Spectral concentration from pseudo-eigenvectors

A uniform field removes the bound state of a delta well, and the Rayleigh–Schrödinger series for its energy diverges at every non-zero field. This page proves both statements and derives what the series does describe. At any fixed order and for a sufficiently weak field, the truncated series supplies an approximate eigenvector, and the error of that vector confines the spectral weight of the former bound state to a narrow window around the truncated energy. As the field tends to zero, the window can be made to shrink faster than any prescribed power of the field.

1. Model and conventions

We model H⁻ as one electron, of mass mₑ and charge −e, moving on a line with coordinate X. The neutral core is fixed at X = 0 and acts through the potential −(ħ²κ/mₑ)δ(X), with κ > 0. A static uniform field F ≥ 0 along X adds the potential energy eFX. Define E_b = ħ²κ²/(2mₑ), measure energies in units of 2E_b, and put x = κX. The Hamiltonian becomes

H = H₀ + fx,   H₀ = −½ d²/dx² − δ(x),   f = eF/(2E_b κ).   (1)

The delta function stands for the conditions that ψ is continuous at the origin and that

ψ′(0+) − ψ′(0−) = −2ψ(0).   (2)

The Hilbert space is L²(ℝ), with inner product ⟨·,·⟩ and norm ‖·‖. The domain of H consists of the square-integrable functions for which ψ and ψ′ are locally absolutely continuous on each side of the origin, (2) holds, and −½ψ″ + fxψ is square-integrable. Condition (2) cancels the boundary terms at the origin in an integration by parts. The potential fx is bounded below by a negative multiple of 1 + x², so both ends of the line are in Weyl's limit-point case. Hence H is self-adjoint on this domain. The compactly supported members of the domain form a core, that is, a subspace on which H is essentially self-adjoint, and this subspace is the same for every f.

At f = 0 a square-integrable solution has the form exp(−k|x|) with energy −k²/2, and (2) requires k = 1. Thus H₀ has a single bound state,

ψ₀ = exp(−|x|),   E₀ = −½,   ‖ψ₀‖ = 1,

with binding energy E_b in ordinary units. The rest of the spectrum of H₀ is the continuum [0, ∞).

For f > 0 there is no eigenvalue. Away from the origin, the substitution z = (2f)^(1/3)(x − E/f) turns Hψ = Eψ into Airy's equation d²ψ/dz² = zψ. As z → −∞, every non-zero solution oscillates with an amplitude proportional to |z|^(−1/4) and fails to be square-integrable. An eigenfunction must therefore vanish for x < 0. Continuity and (2) then give ψ(0) = ψ′(0+) = 0, so it vanishes for x > 0 as well.

2. A small residual confines the spectral weight

In this section H may be any self-adjoint operator. The spectral theorem assigns to each Borel set B of real numbers an orthogonal projection Π(B). For a unit vector φ, the number

μ(B) = ‖Π(B)φ‖²

is called the weight of φ in B. It is the probability that an energy measurement in the state φ gives a value in B.

Call φ a pseudo-eigenvector with energy E and error ε if E is real, φ lies in the domain of H, and

‖φ‖ = 1,   ‖(H − E)φ‖ ≤ ε.

Choose a half-width Δ > 0 and let J be the open window (E − Δ, E + Δ). The spectral theorem expresses the squared norm of the residual (H − E)φ as a second moment of μ:

‖(H − E)φ‖² = ∫ (λ − E)² dμ(λ).

The integrand is non-negative, so dropping the part of the integral over J cannot increase it. Outside J the integrand is at least Δ². Therefore ε² ≥ Δ² μ(ℝ∖J), or

μ(ℝ∖J) ≤ (ε/Δ)².   (3)

The argument makes no assumption about the type of spectrum, so it applies to (1) when there is no eigenvalue.

The constant in (3) cannot be lowered. Take the diagonal matrix with entries E − Δ, E and E + Δ, and a unit vector with weights w/2, 1 − w and w/2 on its eigenvectors, where 0 < w < 1. The squared residual is wΔ² and the weight outside J is w, so (3) holds with equality.

3. The perturbation coefficients

To construct pseudo-eigenvectors of (1), insert the formal power series

Ψ = Σₙ fⁿψₙ,   E(f) = Σₙ fⁿEₙ   (n ≥ 0)

into HΨ = E(f)Ψ. Here "formal" means that coefficients of equal powers of f are compared and no convergence is assumed. For n ≥ 1 this gives

(H₀ − E₀)ψₙ = −xψₙ₋₁ + Σ(j = 1…n) Eⱼψₙ₋ⱼ,   (4)

with each ψₙ obeying (2). The inner product of (4) with ψ₀ has zero on the left, so it fixes Eₙ in terms of lower orders. Equation (4) then fixes ψₙ up to a multiple of ψ₀. We remove this freedom by the convention ψₙ(0) = 0 for n ≥ 1. The solution is thus unique, and it remains to construct it.

Reflection of x leaves H₀ and (2) unchanged and reverses the sign of the field term. We therefore seek a solution with Eₙ = 0 for odd n and ψₙ(−x) = (−1)ⁿψₙ(x). All terms of (4) then have the same parity, and it suffices to solve the equation for x > 0 and impose (2). Write

ψₙ = Pₙ(x) exp(−x) for x > 0,   P₀ = 1.

For any function P, the operator −½ d²/dx² + ½ maps P exp(−x) to (P′ − ½P″) exp(−x). Equation (4) becomes

Pₙ′ − ½Pₙ″ = Rₙ,   Rₙ = −xPₙ₋₁ + Σ(j = 1…n) EⱼPₙ₋ⱼ.   (5)

Suppose that P₀, …, Pₙ₋₁ are polynomials, so that Rₙ is one too. An integration by parts shows that (5) is solved by

Pₙ′(x) = 2 ∫₀^∞ Rₙ(x + s) exp(−2s) ds,   Pₙ(0) = 0.   (6)

This is again a polynomial. Any other solution for Pₙ′ differs from it by a multiple of exp(2x), which would make ψₙ grow at infinity.

For odd n, the function ψₙ is odd and vanishes at the origin, so it and its derivative are continuous there and (2) holds. For even n ≥ 2, the jump in the derivative is 2Pₙ′(0), and (2) requires Pₙ′(0) = 0. Set x = 0 in (6), separate the term EₙP₀ from Rₙ, and use 2∫₀^∞ exp(−2s) ds = 1. The result is

Eₙ = 2 ∫₀^∞ [xPₙ₋₁ − Σ(j = 1…n−1) EⱼPₙ₋ⱼ] exp(−2x) dx   (n even).   (7)

By induction, every ψₙ exists and is a polynomial times exp(−|x|) on each half-line. The integrals needed from here on reduce to

∫₀^∞ xⁿ exp(−2x) dx = n!/2ⁿ⁺¹.   (8)

At first order R₁ = −x, so (6) gives P₁′ = −x − ½. Continuing with (6) and (7), we obtain

P₁ = −(x² + x)/2,
E₂ = −5/8,
P₂ = x⁴/8 + 5x³/12 + 5x²/8,
P₃ = −(x⁶ + 7x⁵ + 25x⁴ + 45x³ + 60x² + 60x)/48,
E₄ = −55/8.

4. The truncated series is a pseudo-eigenvector

Fix an order N ≥ 0 and define

Φ_N = Σ(n = 0…N) fⁿψₙ,   Λ_N = Σ(n = 0…N) fⁿEₙ.

Each ψₙ obeys (2), and its exponential decay makes both its second derivative on each half-line and xψₙ square-integrable. Thus Φ_N lies in the domain of H as it stands, without a spatial cut-off.

Expand r_N = (H − Λ_N)Φ_N in powers of f. The term of order zero vanishes because ψ₀ is an eigenvector of H₀, and the terms of orders 1 to N vanish by (4). What remains is the field term acting on the last coefficient, together with the products of energy and vector coefficients whose total order exceeds N:

r_N = f^(N+1) xψ_N − Σ′ f^(j+n) Eⱼψₙ.   (9)

The primed sum runs over 1 ≤ j ≤ N and 1 ≤ n ≤ N with j + n > N. The unit vector φ_N = Φ_N/‖Φ_N‖ is therefore a pseudo-eigenvector with energy Λ_N and error

ε_N = ‖r_N‖/‖Φ_N‖.   (10)

To bound this error, choose f_N with 0 < f_N ≤ 1 so small that Σ(n = 1…N) fⁿ‖ψₙ‖ ≤ ½ for f ≤ f_N. The triangle inequality gives ‖Φ_N‖ ≥ ½ in that range. Since f ≤ 1, every power of f in (9) is at most f^(N+1). Hence

ε_N ≤ C_N f^(N+1),   C_N = 2(‖xψ_N‖ + Σ′ |Eⱼ| ‖ψₙ‖),   (11)

for 0 < f ≤ f_N. The constant C_N is finite and independent of f.

For N = 0 and N = 1 the primed sum contributes nothing, because it is empty in the first case and E₁ = 0 in the second. Equation (8) gives ‖xψ₀‖² = 1/2, ‖ψ₁‖² = 7/8 and ‖xψ₁‖² = 81/16, while ⟨ψ₀, ψ₁⟩ = 0 by parity. It follows that

ε₀ = f/√2,   ε₁ = (9/4)f²/√(1 + 7f²/8).   (12)

For the next two orders, (9) reads

r₂ = f³(xψ₂ − E₂ψ₁) − f⁴E₂ψ₂,
r₃ = f⁴(xψ₃ − E₂ψ₂) − f⁵E₂ψ₃.   (13)

5. Concentration to all orders

Write Π_f for the spectral projections of H at field f. Choose an exponent q with 0 < q < N + 1 and take the window

J = (Λ_N − Δ, Λ_N + Δ),   Δ = f^q.

Let Q = 1 − Π_f(J) be the projection onto energies outside it. Equations (3) and (11) give

‖Qφ_N‖² ≤ C_N² f^(2(N+1−q)),   (14)

which tends to zero with f.

The vector φ_N changes with the field, so we next transfer the estimate to the fixed vector ψ₀. Put d_N = ‖ψ₀ − φ_N‖. Since ‖Φ_N − ψ₀‖ = O(f), we have ‖Φ_N‖ = 1 + O(f) and hence d_N = O(f). A projection does not increase a norm, so ‖Qψ₀‖ ≤ ‖Qφ_N‖ + d_N. For any half-width Δ, (3) then yields

‖Qψ₀‖² ≤ (ε_N/Δ + d_N)².   (15)

With Δ = f^q the right side tends to zero, which means that Π_f(J)ψ₀ → ψ₀.

To treat an arbitrary fixed vector, take a fixed interval I = (a, b) with a < −½ < b < 0. For every η in the common core of section 1,

‖(H − H₀)η‖ = f‖xη‖ → 0.

Convergence on a common core implies strong resolvent convergence. This in turn implies strong convergence of the spectral projections for an interval whose end points are not eigenvalues of the limiting operator. The interval I meets the spectrum of H₀ in the single point E₀, so for every vector χ

Π_f(I)χ → ⟨ψ₀, χ⟩ψ₀.

Decompose χ = ⟨ψ₀, χ⟩ψ₀ + χ⊥, with χ⊥ orthogonal to ψ₀. For small f the window J lies inside I, so ‖Π_f(J)χ⊥‖ ≤ ‖Π_f(I)χ⊥‖ → 0. Combining this with Π_f(J)ψ₀ → ψ₀, and using Π_f(I∖J) = Π_f(I) − Π_f(J), we obtain

Π_f(J)χ → ⟨ψ₀, χ⟩ψ₀,   Π_f(I∖J)χ → 0   as f → 0.   (16)

This is spectral concentration. In the limit, the shrinking window carries the whole projection onto the former bound state, and the rest of I carries no weight of any fixed vector. The premises are the Hamiltonian (1), a fixed order N, and 0 < q < N + 1. Given any q > 0, we can choose N with N + 1 > q, so the concentration holds to all orders in the field.

The coefficients Eₙ can now be tied to a quantity that does not depend on a truncation. For f > 0 there is no eigenvalue, so the weight of ψ₀ below λ rises continuously from 0 to 1 as λ increases. Let M(f) be a median, a value of λ at which this weight equals ½. An interval that carries more than half of the weight must contain M(f).

Apply (15) at order N + 1 with q = N + 1. For small enough f the window carries more than half of the weight, so |M(f) − Λ_(N+1)| < f^(N+1). Since Λ_(N+1) − Λ_N = E_(N+1) f^(N+1), it follows that

|M(f) − Λ_N| < (1 + |E_(N+1)|) f^(N+1).   (17)

This holds for every N. The perturbation series is therefore the asymptotic expansion of the median energy of ψ₀ in the field.

6. The energy series diverges

All series in this section are formal power series in f. Define k = √(−2E(f)), which is even in f and starts with 1. For x > 0 put y(x; f) = −Ψ′/Ψ. Since Ψ exp(x) starts with 1 and has polynomial coefficients, the same is true of y. The Schrödinger equation Ψ″ = (k² + 2fx)Ψ becomes the Riccati equation

y² − y′ = p²,   p = √(k² + 2fx).   (18)

At order fⁿ with n ≥ 1, equation (18) determines 2yₙ − yₙ′ from lower orders, where yₙ is the coefficient of fⁿ in y. Such an equation has a unique polynomial solution. Any solution of (18) that starts with 1 and has polynomial coefficients therefore equals y. The expansion of p in powers of f has these two properties, and so does the trial form

y = p − Σ(n ≥ 1) aₙ(−f)ⁿ p^(1−3n),

with constants aₙ. Insert it into (18), use p′ = f/p, and collect the terms in fⁿp^(2−3n). The equation is satisfied if

a₁ = ½,   2aₙ = (3n − 4)aₙ₋₁ + Σ(j = 1…n−1) aⱼaₙ₋ⱼ   for n ≥ 2.   (19)

This gives a₂ = 5/8, a₃ = 15/8 and a₄ ≈ 8.6328. By induction all aₙ are positive, so aₙ/aₙ₋₁ ≥ (3n − 4)/2. By the ratio test, the series

A(u) = Σ(m ≥ 1) a₂ₘuᵐ

has radius of convergence zero.

The parity of the coefficients means that Ψ(−x; f) = Ψ(x; −f), and our convention gives Ψ(0) = 1. Hence Ψ′(0+) = −y(0; f) and Ψ′(0−) = y(0; −f), and (2) becomes y(0; f) + y(0; −f) = 2. At the origin p = k, and the terms with odd n cancel in this sum. What is left is k[1 − A(f²/k⁶)] = 1, or

A(u) = 1 − 1/k,   u = f²/k⁶.   (20)

Solving (20) order by order gives k = 1 + a₂f² + (a₄ − 5a₂²)f⁴ + …. Then E = −k²/2 has the coefficients E₂ = −a₂ = −5/8 and E₄ = −a₄ + 9a₂²/2 = −55/8, in agreement with section 3.

Suppose that the series E(f) converged at some f ≠ 0. Then k and u would be analytic functions of f² near zero, with du/d(f²) = 1 there. By the inverse function theorem f², and with it 1 − 1/k, would be analytic in u near zero. By (20) the Taylor series of this function would be A(u), which has radius of convergence zero. This is a contradiction, so the energy series diverges at every f ≠ 0.

The order of the limits in (16) and (17) therefore matters. They describe f → 0 at fixed N, whereas at a fixed non-zero field the centres Λ_N have no limit as N → ∞. At a fixed field, (3), (10) and (15) still give a valid bound for each N separately.

7. Numerical illustration

Take an assumed binding energy E_b = 0.75 eV for the delta well model of H⁻, and a field F = 0.1 V/nm. The numbers that follow are properties of this model. The decay length is 1/κ = 0.225 nm, the energy unit is 2E_b = 1.50 eV, and the reduced field is f = 0.0150.

We ask for a window that leaves a weight of at most w = 0.01 of φ_N outside. By (3), the half-width Δ_N = ε_N/√w is sufficient. The errors follow from (12) for N = 0 and 1, and from (10) and (13) for N = 2 and 3. Multiplying by 2E_b restores ordinary units. The shift listed below is that of the window centre, Λ_N − E₀.

N = 0:   shift 0,   error 15.9 meV,   half-width 159 meV
N = 1:   shift 0,   error 0.762 meV,   half-width 7.62 meV
N = 2:   shift −0.212 meV,   error 0.0713 meV,   half-width 0.713 meV
N = 3:   shift −0.212 meV,   error 0.0105 meV,   half-width 0.105 meV

The window narrows at each of these steps. Going from N = 2 to N = 3 leaves its centre unchanged, because E₃ = 0, but reduces the error by a factor of 6.8. The window for N = 2 still contains the zero-field energy −E_b, while the window for N = 3 lies wholly below it, at distances between 0.106 meV and 0.317 meV.

Each added order makes the window shrink more steeply as the field falls, as the figure shows by plotting the half-widths Δ_N and the magnitude of the quadratic Stark shift against F, for E_b = 0.75 eV and w = 0.01. The window for N = 3 excludes the zero-field energy below about 0.14 V/nm, where Δ₃ is smaller than the shift. Above about 0.7 V/nm, Δ₃ exceeds Δ₂, so the higher order gives the narrower window only in a sufficiently weak field.

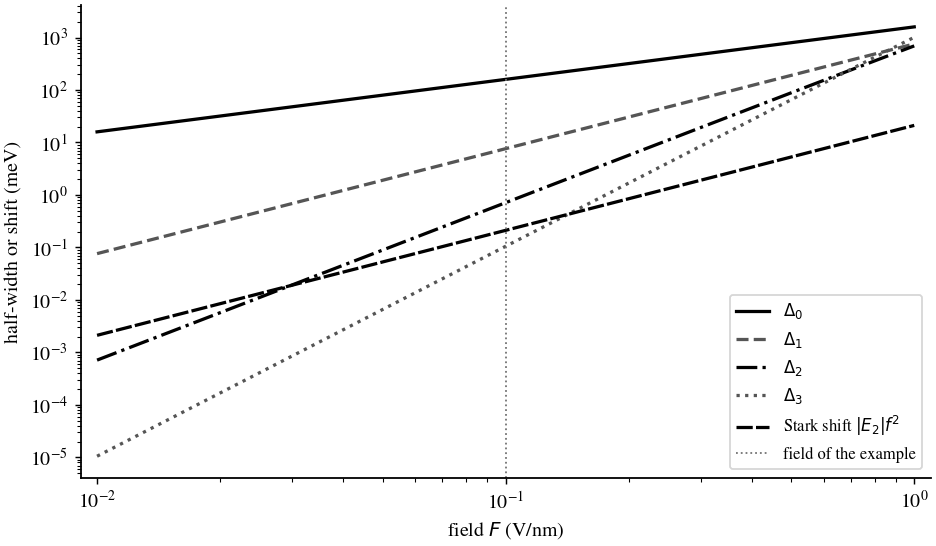

The state φ₃ has a weight of at least 0.99 in this last window. Its distance from the zero-field state is d₃ = √(2 − 2⟨ψ₀, φ₃⟩) = 0.0141, so (15) bounds the weight of ψ₀ outside the window by 0.0130. Although the Hamiltonian has no eigenvalue at this field, an energy measurement on the former bound state falls within 0.105 meV of the energy shifted by the quadratic Stark term, with a probability of at least 0.987.